Two distant double donors: how a Jastrow-AGP responds when one condition changes

The system

Take two identical double donors, A and B, in a doped semiconductor. Each donor has a doubly positive core and holds two electrons when neutral. This is a model system, with these premises:

• The donors are so far apart that tunnelling and Coulomb terms between them are set to zero. The Hamiltonian is H = H_A + H_B, and each part conserves the electron number on its own donor.
• Each donor has two real orbitals, 1 and 2, of opposite parity. The neutral ground state is a spin singlet.
• Energies are counted from the state with both electrons of each donor in orbital 1. Moving such a pair to orbital 2 costs D. The matrix element between the two pair states is K > 0. A donor with both orbitals full has an extra repulsion V ≥ 0 between its two pairs.

The assumed parameters are D = 40 meV, K = 10 meV and V = 30 meV.

The trial wavefunction

An antisymmetrised geminal power (AGP) puts all electron pairs into one pair function φ. Let A† create a singlet pair on donor A with pair function φ_A, and let B† do the same on B. For φ = φ_A + φ_B and M pairs in total, the state is (A† + B†)^M acting on the vacuum. Pair operators commute, so

(A† + B†)^M = Σ_m C(M,m) (A†)^m (B†)^(M−m), with m = 0 … M.

The term m has N_A = 2m electrons on A. One term has the correct number on each donor. The others are charge-transfer terms, and they stay in the state at any distance.

Now multiply by the number factor exp[−g (N_A − N_A0)²], where g ≥ 0 and N_A counts the electrons in the region of A. If A should hold M_A pairs, set N_A0 = 2M_A. The term m is then multiplied by exp[−4g (m − M_A)²]. As g → ∞, the term m = M_A remains:

C(M,M_A) (A†)^(M_A) (B†)^(M−M_A).

This is a product of one AGP on A and one on B. Jastrow factors that act within each donor multiply their own part, so the product consists of two fragment Jastrow-AGPs. Because H = H_A + H_B, their energies add. That is size consistency. It gives the correct sum for donors whose ground states are singlets that their own Jastrow-AGP describes.

The energy error at finite g

Here M = 2 and M_A = 1. Factors within each donor are set to 1. Write A† = P₁† − t P₂†, where P₁† and P₂† fill orbital 1 or 2 of donor A with a pair. B† has the same form on donor B. The pair problem on one donor is the symmetric matrix with diagonal 0, D and off-diagonal K. With S = √(D² + 4K²), its lowest solution is

E₀ = (D − S)/2, t = −E₀/K.

We keep this t fixed, so each isolated donor has its exact model energy E₀.

The squared norms of the three terms follow from P₁†P₁† = P₂†P₂† = 0:

• A†A† (N_A = 4): 4t²
• A†B† + B†A† (N_A = 2): 4(1 + t²)²
• B†B† (N_A = 0): 4t²

Define x = t²/(1 + t²)². Inserting t gives x = K²/S². The number factor multiplies each charge-transfer amplitude by e^(−4g), hence each weight by e^(−8g). The ratio r of charge-transfer weight to neutral weight, and the charge-transfer probability P, are

r = 2x e^(−8g), P = r/(1 + r).

A charge-transfer term has one full donor and one empty donor, with total energy D + V. The neutral term has energy 2E₀ = D − S. The difference is V + S. H does not connect terms with different N_A, so the energy error relative to two isolated donors is

δE = P (V + S).

The starting point is g = 0.1. It gives P = 4.30 % and δE = 3.21 meV. Without the number factor (g = 0) the error is 6.79 meV. This exceeds the energy S − D = 4.72 meV that pair correlation gains on the two donors together. At g = 0 the correlated AGP with this t therefore lies above the plain determinant with t = 0.

The question

Starting from g = 0.1, N_A0 = 2M_A and equally scaled pair functions, change one condition at a time:

1. g is raised to 0.3.
2. The pair excitation energy D is raised to 80 meV, with K and V fixed.
3. φ_B is multiplied by s = 2, with φ_A fixed.
4. The target number N_A0 is set to 3.
5. The neutral ground state of each donor becomes a triplet.

Does δE rise or fall, and by how much?

Change 1: a stronger number factor

Reasoning. The neutral term sits at the target and is not damped. Both charge-transfer terms miss it by two electrons and are damped more strongly. The cost V + S does not contain g. The error must fall, and r falls by the factor e^(−8Δg), where Δg is the increase in g.

Calculation. The factor on r is 0.202. The probability becomes 0.899 %, and δE falls from 3.21 to 0.672 meV. The fall in δE is slightly weaker than the fall in r, because the denominator 1 + r shrinks too.

Change 2: a larger pair excitation energy

Reasoning. Two effects compete. A larger D makes S larger, which mixes less of orbital 2 into the pair. Double filling of one donor needs both orbitals, so its weight drops as 1/S². But each charge-transfer term now costs more, since V + S grows. To find the winner, write q = e^(−8g) and

δE = 2K²q (V + S)/(S² + 2K²q).

The derivative with respect to S has the sign of 2K²q − S² − 2SV. Since S² ≥ 4K² and q ≤ 1, this is negative. The loss of weight wins, and the error falls.

Calculation. S rises from 44.7 to 82.5 meV. The ratio r is multiplied by 0.294, and the cost by 1.51. The result is δE = 1.47 meV, down from 3.21 meV.

Change 3: unequal scaling of the pair functions

Reasoning. For an isolated donor, the scale of its pair function is a normalisation and has no effect on the energy. In the sum φ_A + φ_B, however, the relative scale matters. The neutral amplitude contains one factor s, the term with both pairs on B contains s², and the term with both pairs on A contains none. Relative to the neutral weight, one charge-transfer weight grows by s² and the other shrinks by 1/s²:

r = x e^(−8g) (s² + 1/s²).

Because s² + 1/s² − 2 = (s − 1/s)² ≥ 0, unequal scaling raises the error. Replacing s by 1/s gives the same error.

Calculation. The ratio r grows by the factor 2.12, and δE rises to 6.51 meV. At fixed s, the limit g → ∞ still gives r → 0. Full number projection therefore removes the dependence on relative scale.

Change 4: a wrong target number

Reasoning. The target N_A0 = 3 lies midway between the neutral term (N_A = 2) and the term with N_A = 4. Both get the same damping, so the number factor no longer separates them. The term with N_A = 0 misses the target by three electrons and is damped more. Relative to the neutral weight,

r = x (1 + e^(−16g)).

Compared with the starting value 2x e^(−8g), the difference is x (1 − e^(−8g))², which is positive for g > 0. The error rises.

Calculation. At g = 0.1 the error becomes δE = 4.24 meV. A larger g cannot remove it. As g → ∞, r tends to x and δE tends to 3.56 meV, which is still above the starting error of 3.21 meV. 

Change 5: triplet donors

Reasoning. Let the orbital energies and the repulsions within single orbitals shift at fixed D, K and V, so that the triplet with one electron in each orbital lies an assumed G = 5 meV below E₀. The singlet with the same occupation lies twice K above this triplet. This gap exceeds G, so that singlet lies above E₀, and E₀ remains the lowest singlet energy.

The operators A† and B† create singlets. The number factor weights terms by N_A and leaves their spin unchanged. Even at g → ∞ both donors are singlets, and the energy lies at least twice G above two triplet donors. The error rises by twice G, whatever the value of g.

Calculation. Relative to the two triplet ground states, δE = 2·G + P (V + S) = 13.2 meV at g = 0.1. For g → ∞ it falls to 2·G = 10 meV and stops there.

Could singlet pairs shared between the donors repair this? Add such pairs to φ. Rotating the orbitals within each donor brings the shared part to the form p (a₁b₁) + q′ (a₂b₂), where a₁, a₂ belong to A, b₁, b₂ belong to B, and (ab) is the unnormalised singlet pair a↑†b↓† + b↑†a↓†. In the term with N_A = 2, the part with a triplet on each donor is proportional to p q′, so both numbers must be non-zero. A pure triplet–triplet state also has no doubly occupied orbital. Let α₁, α₂ be the amplitudes in φ_A for double filling of a₁, a₂, and β₁, β₂ those in φ_B for b₁, b₂.

• No double filling of a₁ and b₁ together requires α₁β₁ = p².
• No double filling of a₂ and b₂ together requires α₂β₂ = q′².
• No double filling of a₁ and b₂ together requires α₁β₂ = 0.

The first two conditions make all four amplitudes non-zero, which contradicts the third. All these configurations have N_A = 2, so the number factor treats them alike. Within this two-orbital model, a singlet-pair AGP with the number factor cannot become the product space of two triplets.

The responses side by side

Starting point: δE = 3.21 meV
1. Larger g: falls to 0.672 meV
2. Larger D: falls to 1.47 meV
3. Unequal scaling: rises to 6.51 meV
4. Wrong target: rises to 4.24 meV
5. Triplet donors: rises to 13.2 meV

With the correct target, g → ∞ removes the error in cases 1 to 3. In case 4, with equally scaled pair functions, g → ∞ leaves 3.56 meV. In case 5, g → ∞ leaves 10 meV.

Two curves level off well above zero as g grows, those for the wrong target and the triplet donors, while the other three fall towards zero. The figure shows δE against g at K = 10 meV and V = 30 meV, with D = 40 meV except on the curve for larger D, where D = 80 meV; the other changed conditions are s = 2, N_A0 = 3 and G = 5 meV, each on its own curve. Change 1 is a move to the right along the curve for the starting conditions.

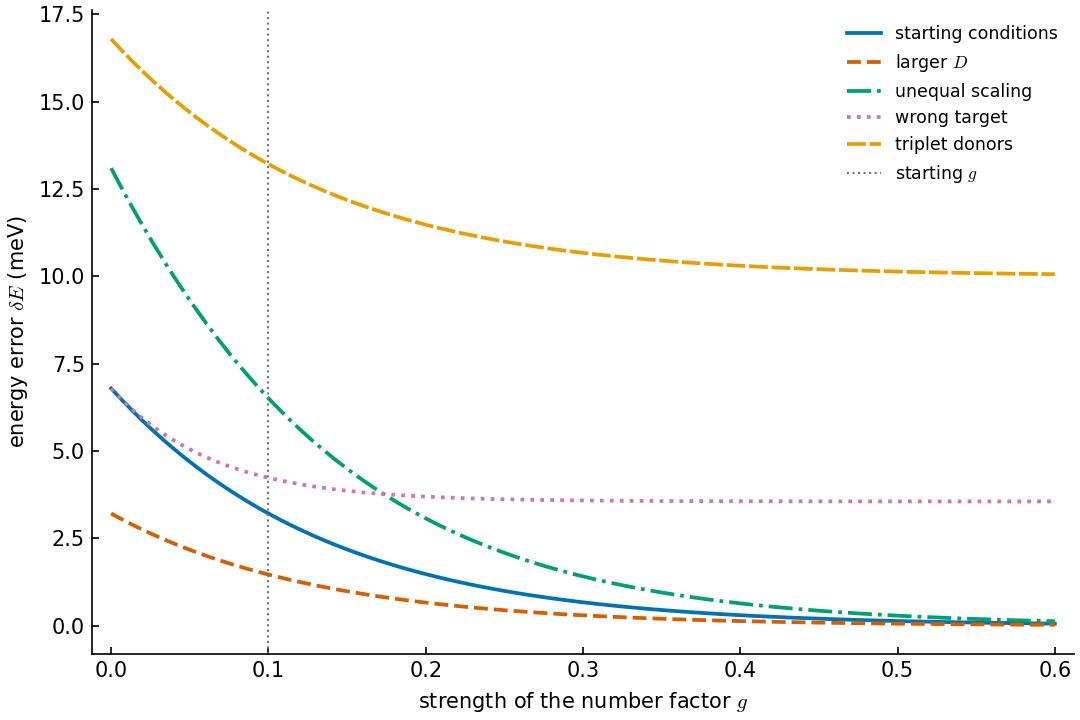

